Extent of a Gaussian distribution in the continuous fast multipole method

Premises

Atomic units are used, with lengths in bohr and exponents in bohr⁻². The product of two s primitives with exponents a and b is a spherical Gaussian of exponent p = a + b. It is written Q(p/π)^(3/2) exp(−pu²), where Q is its charge and u the distance from its centre. A second distribution has charge Q′ and exponent q, labelled so that p ≥ q. The centres are a distance R apart, and the Coulomb energy of the pair is J.

The error of treating both as point charges is δ = 1 − JR/(QQ′). Truncation of the multipole expansions between boxes is no part of δ. The tolerance is ε, with 0 < ε < 1, and κ = erfcinv(ε) is the root of erfc κ = ε.

Statements

1. The energy is

J = QQ′ erf(x)/R, with x = α^(1/2) R and 1/α = 1/p + 1/q.  (1)

Hence δ = erfc x, and δ ≤ ε if and only if

R ≥ R₀ = κ(1/p + 1/q)^(1/2).  (2)

2. Give each distribution the extent

r(p) = cκ p^(−1/2),  (3)

and call c safe for a pair if r(p) + r(q) ≥ R₀. The short extent, c = 1/√2, reproduces R₀ for p = q and is unsafe for every unequal pair. The full extent, c = 1, is safe for all pairs, and no smaller c is.

3. Divide space into cubic boxes of edge ℓ and assign each distribution to the box containing its centre. Define its well-separatedness index by

ws(p) = 2⌈r(p)/ℓ⌉,  (4)

where ⌈ ⌉ rounds up to an integer. Let m be the largest absolute difference between the three integer coordinates of two boxes. Call a pair far if m − 1 ≥ [ws(p) + ws(q)]/2, and near otherwise. With full extents, every far pair has δ ≤ ε.

Dimensional analysis

The error is a pure number, so it depends on p, q and R through pR² and qR². Multiplying all exponents by λ² and dividing all lengths by λ leaves δ and ws unchanged and multiplies J by λ. An extent built from p and ε alone must be p^(−1/2) times a function of ε, which is the form (3). The independent parameters can be taken as x, ε, the width ratio t = (q/p)^(1/2) and r/ℓ.

Proofs

A unit Gaussian has the Fourier transform exp(−k²/4p), and the Coulomb kernel has 4π/k². The two Gaussian factors multiply to exp(−k²/4α), and the angular integration leaves

J = (2QQ′/π) ∫₀^∞ exp(−k²/4α) sin(kR)/(kR) dk.

The derivative of RJ with respect to R is a Gaussian cosine integral, equal to 2QQ′(α/π)^(1/2) exp(−αR²). Integrating from R = 0 gives (1). Since erfc decreases monotonically, (2) follows.

For the second statement put d = (1 − t)/(1 + t), which runs from 0 for equal exponents to 1 for t → 0. Then

g = [r(p) + r(q)]/R₀ = c(1 + t)/(1 + t²)^(1/2) = c[2/(1 + d²)]^(1/2).  (5)

The derivative dg/dt = c(1 − t)/(1 + t²)^(3/2) is positive for t < 1, so g rises from c at t → 0 to c√2 at t = 1. Safety means g ≥ 1, which proves the statement. If the exponents are restricted to t ≥ t₀, the smallest safe coefficient is

c₀ = (1 + t₀²)^(1/2)/(1 + t₀).  (6)

For the third statement, m − 1 whole layers of boxes lie between the two centres. A far pair therefore has R ≥ (m − 1)ℓ ≥ r(p) + r(q) ≥ R₀.

Small and large separation

Integrating the power series of the Gaussian term by term gives, for x ≪ 1,

J = 2QQ′(α/π)^(1/2) [1 − x²/3 + O(x⁴)].

For x ≫ 1, repeated integration by parts gives

δ = [exp(−x²)/(x√π)] [1 − 1/(2x²) + O(x⁻⁴)].  (7)

The remainder after the first integration by parts is negative, so the prefactor in (7) is an upper bound on δ. The plateau 2QQ′(α/π)^(1/2) and the point-charge value QQ′/R cross at x = √π/2, where δ = 0.210.

Loose and tight tolerance

For ε near 1, inverting the series of erf κ = 1 − ε gives

κ = (√π/2)(1 − ε)[1 + π(1 − ε)²/12 + …].

For small ε put Λ = ln(1/ε). The logarithm of (7) reads κ² = Λ − ½ ln(πκ²) − 1/(2κ²) + …, and two iterations from κ² = Λ give

κ² = Λ − ½ ln(πΛ) + [ln(πΛ) − 2]/(4Λ) + ….  (8)

The threshold passes from the plateau to the Coulomb tail at κ = √π/2, that is at ε = 0.210. For tighter tolerances the extents grow asymptotically as Λ^(1/2), so squaring ε multiplies them by a factor that tends to √2.

Equal and unequal exponents

For t ≪ 1,

R₀ = κq^(−1/2)[1 + q/(2p) + O(t⁴)].

The diffuse partner sets the threshold, and the width of the tight one enters at second order in t. It enters the sum of full extents at first order, giving g = 1 + t − t²/2 + …. Near equal exponents the full extents give g = √2(1 − d²/2 + …), and the short extents give g = 1 − d²/2 + ….

At the separation where two short extents touch, δ = erfc[κ(1 + d²)^(−1/2)]. Applying (7) to both δ and ε gives, for large κ,

δ/ε = (1 + d²)^(1/2) exp[κ²d²/(1 + d²)] [1 − d²/(2κ²) + O(κ⁻⁴)].  (9)

For d ≪ 1/κ the excess δ/ε − 1 is κ²d² to leading order. The crossover lies at d = 1/κ, where δ/ε tends to e for large κ. The corresponding exponent ratio is

p/q = [(κ + 1)/(κ − 1)]².  (10)

The error increases with d towards erfc(κ/√2). Setting d = 1 in (9) and eliminating the exponential with (7) gives

erfc(κ/√2) = [2ε/(κ√π)]^(1/2) [1 − 3/(4κ²) + O(κ⁻⁴)].  (11)

For very unequal exponents, the short extent thus delivers asymptotically half the requested number of digits.

The two extents lie on opposite sides of the tolerance for every unequal pair, as seen in the plot of δ/ε against p/q at R = r(p) + r(q) and ε = 10⁻¹⁰. The short extents give δ = ε at p = q, pass the crossover (10) at p/q = 2.43 and level off at δ/ε = 4.81 × 10⁴. The full extents are most conservative for equal exponents and approach δ = ε from below as p/q grows.

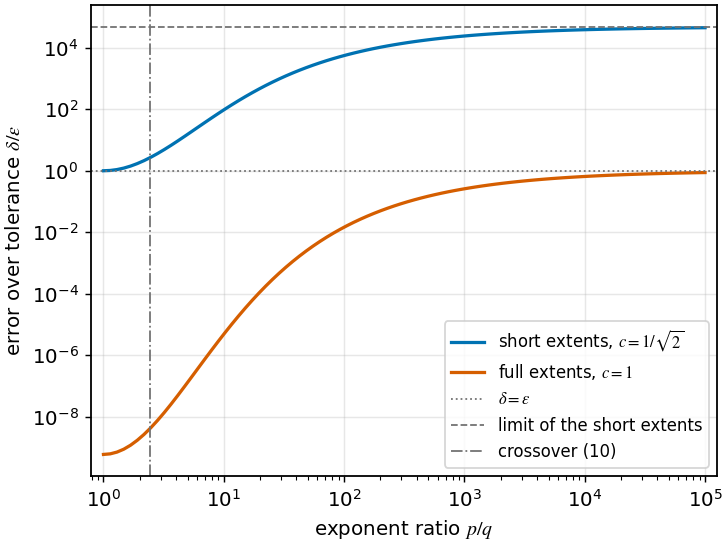

Large and small boxes

With full extents, (4) takes its least value, ws = 2, when r(p) ≤ ℓ, that is when

p ≥ p* = κ²/ℓ².  (12)

Above this crossover the index is independent of p. Below it, ws exceeds 2κ/(ℓ√p) by less than 2.

For given p and q, the near boxes around one centre form a cube of N = [ws(p) + ws(q) + 1]³ boxes. If both exponents exceed p*, its volume is (5ℓ)³. In general, with S = r(p) + r(q), its edge lies between 2S + ℓ and 2S + 5ℓ. For ℓ ≪ S the volume therefore tends to 8S³, with a first-order relative correction between 3ℓ/(2S) and 15ℓ/(2S). This limiting volume scales as Λ^(3/2) for small ε and is independent of ℓ.

Oxygen core products

As a model of oxygen core products, take the assumed exponents 600 and 200 bohr⁻². Two more diffuse partners have the assumed exponents 20 and 0.5 bohr⁻², and the assumed box edge is 2 bohr. All results below belong to this model.

For ε = 10⁻¹⁰, the root is κ = 4.5728, and (8) gives 4.5727. Squaring the tolerance would multiply the extents by 1.44. The table pairs p = 600 bohr⁻² with each q. Lengths are in bohr, r(q) and ws(q) use the full extent, and δ/ε is evaluated at the sum of the short extents.

q | r(q) | ws(q) | R₀ | full sum | short sum | δ/ε
600 | 0.187 | 2 | 0.264 | 0.373 | 0.264 | 1
200 | 0.323 | 2 | 0.373 | 0.510 | 0.361 | 4.19
20 | 1.02 | 2 | 1.04 | 1.21 | 0.855 | 1040
0.5 | 6.47 | 8 | 6.47 | 6.65 | 4.70 | 2.57 × 10⁴

The crossover (10) lies at p/q = 2.43, so the two core products already lie beyond it. By (6), c = 0.732 suffices for pairs drawn from these two. For the most diffuse partner, the core width raises R₀ by a fraction 4.17 × 10⁻⁴. The limiting error of the short extent is 4.81 × 10⁻⁶, for which (11) gives 4.79 × 10⁻⁶.

The crossover (12) is p* = 5.23 bohr⁻², below both core exponents. The tighter product keeps ws = 2 until ℓ falls below 0.187 bohr. Two such products form a far pair at no less than 4 bohr, where (7) bounds δ by exp(−4800). Their near field of 125 boxes is thus set by the grid. Pairing one of them with the most diffuse partner enlarges it to 1331 boxes.

For this last pair, rounding up in (4) can cover the deficit of the short extents. With ℓ = 2 bohr they admit far pairs from 8 bohr, which exceeds R₀. With an assumed finer edge of 0.5 bohr they admit them from 5.50 bohr, where δ = 3.85 × 10⁻⁸ violates the tolerance. On the same finer grid the full extents require 7 bohr and satisfy it.